# Exact-exchange kernel correlation: limits and scaling

**Conventions.** $\hbar=1$, so $\omega$ is an energy; response functions are taken at $i\omega$ and summed over spin. Orbitals are real. The density is held fixed along the coupling path $0\le\lambda\le1$, with $f_{xc}^\lambda=\lambda f_x$. The fluctuation-dissipation theorem gives

$$E_c=-\frac1{2\pi}\int_0^1\!d\lambda\int_0^\infty\!d\omega\,\mathrm{Tr}\,[v(\chi_\lambda-\chi_0)],\qquad \chi_\lambda=\chi_0+\lambda\chi_0(v+f_x)\chi_\lambda .$$

## One and two electrons

**One electron.** Exchange cancels the Hartree potential: $v_x=-v_H$, so $f_x=-v$ in the occupied spin channel. Then $\chi_\lambda=\chi_0$ and $E_c=0$.

**Two-electron singlet, one doubly occupied orbital.** Here $v_x=-v_H/2$ at each time, so $f_x=-v/2$. The $\lambda$ integral gives

$$E_c^{x}=\frac1{2\pi}\int_0^\infty\!d\omega\,\mathrm{Tr}\left[2\ln\left(1-\tfrac12\chi_0v\right)+\chi_0v\right].$$

**Second order.** Expanding the logarithm leaves $-\frac1{8\pi}\int_0^\infty d\omega\,\mathrm{Tr}(\chi_0v)^2$. Let $\Delta_a$ be the gap from the occupied orbital $i$ to the empty orbital $a$, and $K_{ab}=(ia|ib)$. With

$$\int_0^\infty\!\frac{\Delta_a\Delta_b\,d\omega}{(\omega^2+\Delta_a^2)(\omega^2+\Delta_b^2)}=\frac{\pi}{2(\Delta_a+\Delta_b)}$$

this becomes $-\sum_{ab}K_{ab}^2/(\Delta_a+\Delta_b)$. It is the full second-order Görling–Levy energy (GL2): the singles term vanishes because $v_x$ and the Hartree–Fock exchange operator act identically on the occupied orbital.

## Hubbard dimer

Model: two coupled donor sites in a doped semiconductor, one orbital per site, equal site energies set to zero, hopping $-t$ with $t>0$, and repulsion $U n_\uparrow n_\downarrow$ on each site with $U>0$. The orbitals $(1,\pm1)/\sqrt2$ give

$$\Delta=2t,\qquad K=U/2,\qquad \mathrm{Tr}\,\chi_0v=-\frac{4\Delta K}{\omega^2+\Delta^2}.$$

Since $\chi_0v$ has one nonzero eigenvalue, the frequency integral yields

$$E_c^{x}=\sqrt{\Delta^2+2\Delta K}-\Delta-K .$$

The exact singlet energy is $K-\sqrt{K^2+\Delta^2}$. The Kohn–Sham determinant has energy $K-\Delta$, and symmetry fixes its density to the exact one. Hence

$$E_c^{\rm exact}=\Delta-\sqrt{\Delta^2+K^2}.$$

## Dimensional analysis

Two energies leave one ratio, $u=K/\Delta=U/(4t)$. Thus $E_c=\Delta F(u)$, with

$$F_x=\sqrt{1+2\cdot u}-1-u,\qquad F_{\rm exact}=1-\sqrt{1+u^2}.$$

Scaling $t$ and $U$ by one factor scales both energies by that factor.

## Small and large regimes

| Regime | $E_c^{x}$ | $E_c^{\rm exact}$ |
|---|---|---|
| $u\to0$: small $K$ or large $\Delta$ | $-\frac{K^2}{2\Delta}+\frac{K^3}{2\Delta^2}$ | $-\frac{K^2}{2\Delta}+\frac{K^4}{8\Delta^3}$ |
| $u\to\infty$: large $K$ or small $\Delta$ | $-K+\sqrt{2\Delta K}-\Delta$ | $-K+\Delta-\frac12\frac{\Delta^2}{K}$ |

- Weak coupling: both start with GL2; the error starts at $K^3/(2\Delta^2)$.
- Dissociation, $\Delta\to0$ at fixed $K$: both tend to $-K$, and the error vanishes as $\sqrt{2\Delta K}$. GL2 diverges.
- $K\to\infty$ at fixed $\Delta$: the relative error vanishes, but the absolute error grows as $\sqrt{2\Delta K}$.

## Crossovers

**Leading terms.** The magnitudes $K^2/(2\Delta)$ and $K$ meet at $u=2$, or $U=8t$, for both energies.

**Worst ratio.** Put $a=\sqrt{1+2\cdot u}$, $b=\sqrt{1+u^2}$ and $r=F_x/F_{\rm exact}$. Then

$$r=\frac{(a-1)^2}{2(b-1)},\qquad \frac{d\ln r}{du}=\frac{b-a}{uab}.$$

The derivative is negative for $0<u<2$ and positive for $u>2$. So $r$ falls from 1 to its minimum $(\sqrt5-1)/2=$ 0.618 at $u=2$, then rises towards 1. The kernel therefore gives too little correlation at each finite $u>0$.

**Onset of corrections.** Let the leading correction be a fraction $\delta$ of the leading term. For $\delta=$ 0.1:

| Side | $U/t$, kernel | $U/t$, exact |
|---|---|---|
| Weak | $4\delta=$ 0.400 | $8\sqrt\delta=$ 2.53 |
| Strong | $8/\delta^2=$ 800 | $4/\delta=$ 40 |

**Total energy.** The kernel gives $E^x=\sqrt{\Delta^2+2\Delta K}-2\Delta$. This exceeds the separated-site energy, zero, once $u>3/2$, or $U>6t$. The exact energy stays negative for $t>0$. At fixed $K$, setting $dE^x/d\Delta=0$ gives a maximum

$$E^x_{\max}=(2-\sqrt3)K\quad\text{at}\quad \Delta=\left(\frac2{\sqrt3}-1\right)K .$$

The dissociation curve has a spurious barrier despite its correct endpoint.

The plot below shows both total energies in units of $K$ against $\Delta/K$, with $K$ held fixed, so that dissociation runs from right to left. The kernel curve crosses the separated-site energy at $\Delta/K=2/3$, passes over the barrier and drops steeply to zero, while the exact curve approaches zero from below.

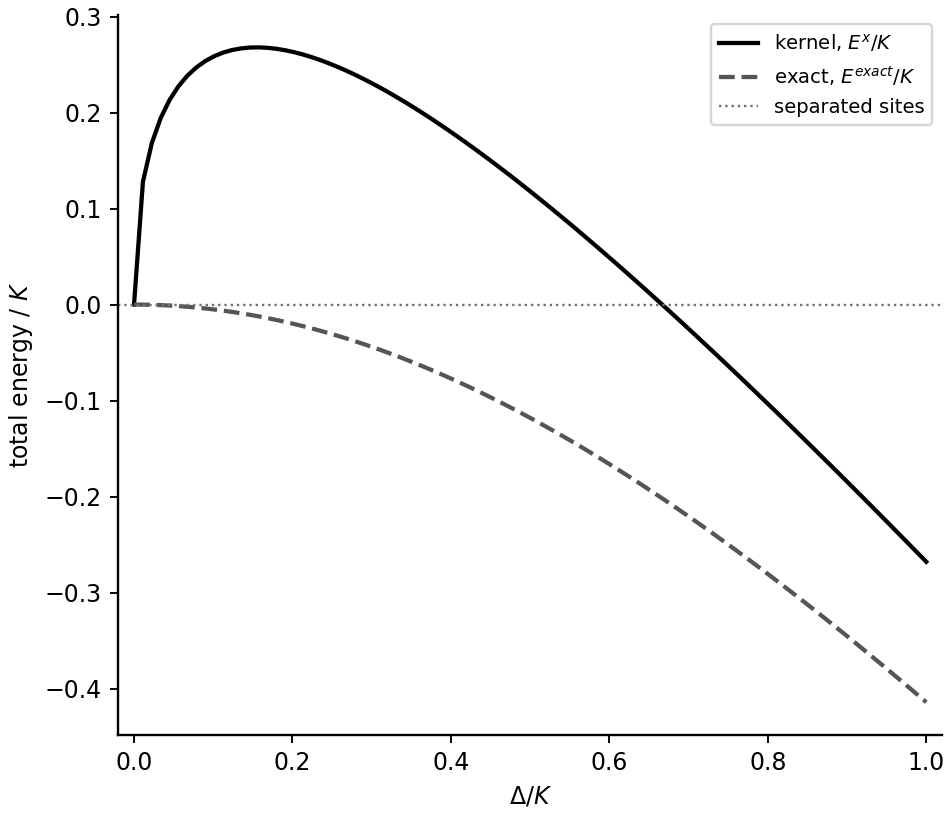

## Numbers

Assumed repulsion: $U=$ 40 meV. The hoppings in the table are also assumed. Energies are in meV.

| $t$ | $u$ | GL2 | $E_c^x$ | $E_c^{\rm exact}$ | $E^x$ | $E^{\rm exact}$ |
|---|---|---|---|---|---|---|
| 40 | 0.250 | −2.50 | −2.02 | −2.46 | −62.0 | −62.5 |
| 5 | 2 | −20 | −7.64 | −12.4 | 2.36 | −2.36 |
| 0.1 | 100 | −1000 | −17.4 | −19.8 | 2.44 | −0.00100 |

The middle row lies at the worst ratio. For this $U$, the barrier peaks at $t=$ 1.55 meV with height 5.36 meV.